FASTEST SPINODAL WAVELENGTH IN A HAFNIUM SILICATE FILM

Model and result

Let c(r,t) be the local mole fraction of HfO₂ in a model silicate (HfO₂)_c(SiO₂)_(1−c). The molar volume is taken as uniform, the temperature as constant, and the total amount of each oxide as conserved. The free energy is

F = ∫ [f(c) + K|∇c|²] dV,   K > 0,   (1)

where f is the free energy per volume of a uniform mixture and K is a constant. No factor ½ stands before K. If the gradient term is written (κ/2)|∇c|² instead, then K = κ/2 in every formula below.

The film starts at a uniform composition c₀ inside the spinodal, where f''(c₀) < 0. Write

g = −f''(c₀) = |f''| > 0,   u(r,t) = c(r,t) − c₀.

With a constant mobility M > 0, the wavelength of fastest growth, the marginal wavelength and the largest growth rate of the amplitude are

λ_m = 4π√(K/|f''|),   λ_c = λ_m/√2,   R_m = M(f'')²/(8·K).   (2)

The rate is defined by an amplitude proportional to exp(Rt), so the square of the amplitude grows at the rate 2R. With f in J/m³ and c dimensionless, K has the unit J/m and M the unit m⁵/(J s).

First derivation: the growth rate of a single wave

Take an unbounded medium and change c by a small δc that vanishes outside a bounded region. To first order,

δF = ∫ [f'(c) δc + 2·K ∇c·∇δc] dV.

Integration by parts moves the gradient off δc. The boundary term vanishes with δc, which leaves

δF = ∫ μ δc dV,   μ = f'(c) − 2·K∇²c.   (3)

The factor 2 comes from differentiating the square in (1). The quantity μ is the exchange potential per volume for replacing SiO₂ by HfO₂.

The flux law j = −M∇μ and the conservation law ∂c/∂t = −∇·j give, for constant M,

∂c/∂t = M∇²μ.   (4)

Insert c = c₀ + u and keep terms of first order in u. Since f'(c₀ + u) = f'(c₀) − gu to this order, and f'(c₀) is a constant with zero Laplacian,

∂u/∂t = −M∇²(gu + 2·K∇²u).   (5)

Now let u = A(t) cos(q·r), with q = |q|. Each Laplacian multiplies the wave by −q², so (5) becomes

dA/dt = R(q) A,   R(q) = Mq²(g − 2·Kq²).   (6)

The first term in the bracket is the gain from unmixing and the second is the cost of composition gradients. For q > 0 the rate vanishes at

q_c² = g/(2·K),   λ_c = 2π/q_c = 2π√(2·K/g).   (7)

Waves longer than λ_c grow, and shorter ones decay.

To find the fastest wave, regard R as a function of the variable y = q²:

R = M(gy − 2·Ky²),   dR/dy = M(g − 4·Ky),   d²R/dy² = −4·KM < 0.

The function is strictly concave, so its stationary point is its unique maximum:

q_m² = g/(4·K),   λ_m = 2π/q_m = 4π√(K/g).   (8)

Comparison with (7) gives q_c² = 2q_m², hence λ_m = √2 λ_c. At the maximum the bracket in (6) equals g − g/2 = g/2, so

R_m = M · g/(4·K) · g/2 = Mg²/(8·K).   (9)

This proves (2). It also shows the sense in which λ_m is selected. If two waves start with equal amplitudes, one with q = q_m and the other with q ≠ q_m, the ratio of the first amplitude to the second is exp{[R_m − R(q)]t}. The exponent is positive and increases in proportion to time.

Second derivation: a bound on the growth of any perturbation

This route starts from the energy and the dissipation. It finds the fastest pattern without resolving the perturbation into waves.

Take a cube with periodic boundaries whose side is an integer multiple of 4π√(K/g). Conservation requires ∫u dV = 0, so the term of F linear in u vanishes. To second order the change in free energy is

E = ∫ [−½gu² + K|∇u|²] dV.   (10)

Its rate of change, after integration by parts, is

dE/dt = ∫ η ∂u/∂t dV,   η = −gu − 2·K∇²u.   (11)

With ∂u/∂t = −∇·j, a second integration by parts gives dE/dt = ∫ j·∇η dV.

Onsager's variational principle, for isothermal linear transport with a quadratic dissipation function, states that the flux minimises

W = ∫ |j|²/(2M) dV + dE/dt

at given u. Completing the square in j gives

W = ∫ |j + M∇η|²/(2M) dV − (M/2) ∫ |∇η|² dV.

The minimum lies at j = −M∇η, and therefore ∂u/∂t = M∇²η.

To measure the size of the perturbation, introduce the periodic function φ of zero mean that satisfies

−∇²φ = u,   N = ∫ |∇φ|² dV.   (12)

Such a φ exists and is unique because u has zero mean. If u is multiplied by a factor, √N is multiplied by the magnitude of that factor, so √N grows at the rate of an amplitude.

Differentiating (12) in time gives −∇²(∂φ/∂t) = M∇²η. Both ∂φ/∂t and η have zero mean, so ∂φ/∂t = −Mη. Then

dN/dt = 2∫ ∇φ·∇(∂φ/∂t) dV = 2∫ u ∂φ/∂t dV = −2M ∫ uη dV,

and inserting η from (11) yields

dN/dt = 2M ∫ (gu² − 2·K|∇u|²) dV = −4ME.   (13)

Thus N grows exactly when the perturbation has lowered the free energy, E < 0.

Next set s = g/(4·K) and expand a square. Since ∫ ∇u·∇φ dV = −∫ u∇²φ dV = ∫ u² dV,

∫ |∇u − s∇φ|² dV = ∫ |∇u|² dV − 2s ∫ u² dV + s²N.

Multiply by 2·K and use 4·Ks = g and 2·Ks² = g²/(8·K). Equation (13) then takes the form

dN/dt = 2 · [Mg²/(8·K)] · N − 4·KM ∫ |∇u − s∇φ|² dV.   (14)

The last term cannot be positive. For every nonzero perturbation, therefore,

d(ln √N)/dt ≤ Mg²/(8·K).   (15)

Equality requires ∇u = s∇φ throughout the cube. Both functions have zero mean, so u = sφ, and (12) turns this into

−∇²u = su.   (16)

Periodic solutions of (16) are superpositions of plane waves with wavenumber √s. Their wavelength is 2π/√s = 4π√(K/g), which fits the cube by the choice of its side. For these patterns η = −gu + 2·Ksu = −gu/2, and ∂u/∂t = M∇²η = (Mgs/2)u = [Mg²/(8·K)]u. The pattern keeps its shape and continues to grow at the bound.

The marginal pattern is stationary: ∇²η = 0. A periodic η of zero mean must then vanish, and (11) gives −∇²u = [g/(2·K)]u = 2su. The marginal wavenumber is √(2s), so λ_c = λ_m/√2. A plane wave along a face diagonal of the cube, with components √s along two edges, has this wavenumber and fits the cube. All three parts of (2) are recovered.

What each route assumes

Both routes assume constant positive K and M, a conserved composition, f''(c₀) < 0, and a perturbation small enough for the linear equation of motion. Both use the free energy (1), which contains no elastic or electrostatic energy and no term for the film's interfaces.

The first route takes the flux law j = −M∇μ as a premise and treats a single plane wave in an unbounded medium. It yields the rate R(q) at every wavelength, and the selected wave follows by maximising a function of one variable.

The second route takes Onsager's variational principle as its premise and obtains the flux law from it. It needs a periodic cube whose side fits λ_m. It yields the bound (15) for every perturbation of zero mean, whatever its shape, and the selected wavelength follows from the condition for equality.

Nitrided film with tenfold reduced mobility

Consider a model film in which a uniform, immobile nitrogen content divides M by 10 and leaves f'' and K unchanged. This is an assumption about the model. By (2), λ_m and λ_c contain no M and stay the same, while R_m falls by the factor 10.

For numbers, assume |f''| = 10⁹ J/m³, K = 10⁻¹⁰ J/m and, without nitrogen, M = 10⁻²⁷ m⁵/(J s). Both films then have

λ_m = 3.97 nm,   λ_c = 2.81 nm.

The largest growth rates are

without nitrogen: R_m = 1.25 s⁻¹,
with nitrogen: R_m = 0.125 s⁻¹.

The time in which the fastest wave grows from amplitude A₀ to A₁ is t = ln(A₁/A₀)/R_m. For assumed amplitudes A₀ = 0.0001 and A₁ = 0.01 in mole fraction, it is 3.68 s without nitrogen and 36.8 s with it.

A fixed anneal time shows the same change in another form. If the fastest wave is amplified by G = exp(R_m t) in the nitrogen-free film, the nitrided film amplifies it by G^(1/10). For an anneal of 3 s the two factors are 42.5 and 1.45. In this model nitrogen delays the decomposition without changing its initial length scale or removing the instability.

The growth rate R from (6) is plotted against the wavelength λ = 2π/q for both films, with |f''| = 10⁹ J/m³ and K = 10⁻¹⁰ J/m held fixed and M = 10⁻²⁷ m⁵/(J s) in the nitrogen-free film. Both curves cross zero at λ_c and peak at λ_m, but the rate in the nitrided film is smaller in magnitude by the factor 10 at every other wavelength as well as at the peak.

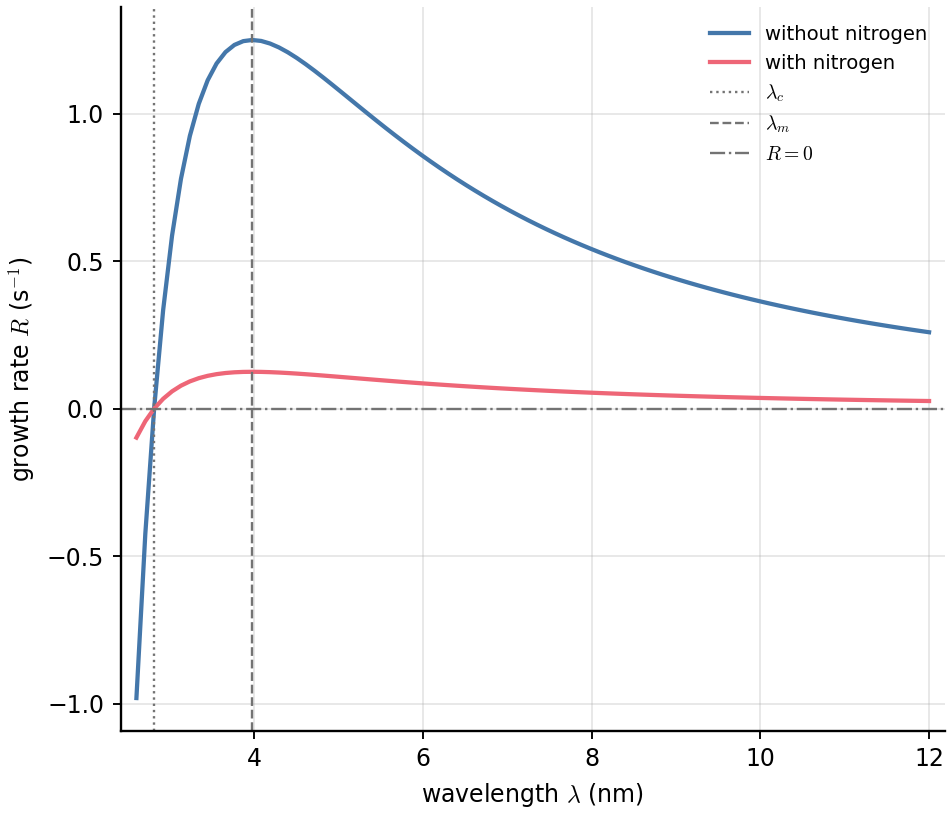

The wavelength and the rate together determine the product M|f''|. Multiplying R_m by λ_m² cancels K:

R_mλ_m² = [M(f'')²/(8·K)] · [16π²K/|f''|] = 2π²M|f''|.   (17)

Hence M|f''| = R_mλ_m²/(2π²), which is the magnitude of the negative interdiffusion coefficient Mf'' in (5). It equals 1.00 × 10⁻¹⁸ m²/s in the nitrogen-free model and 1.00 × 10⁻¹⁹ m²/s in the nitrided one. A change in M alone changes R_m in proportion at fixed λ_m; a change in K/|f''| shifts λ_m.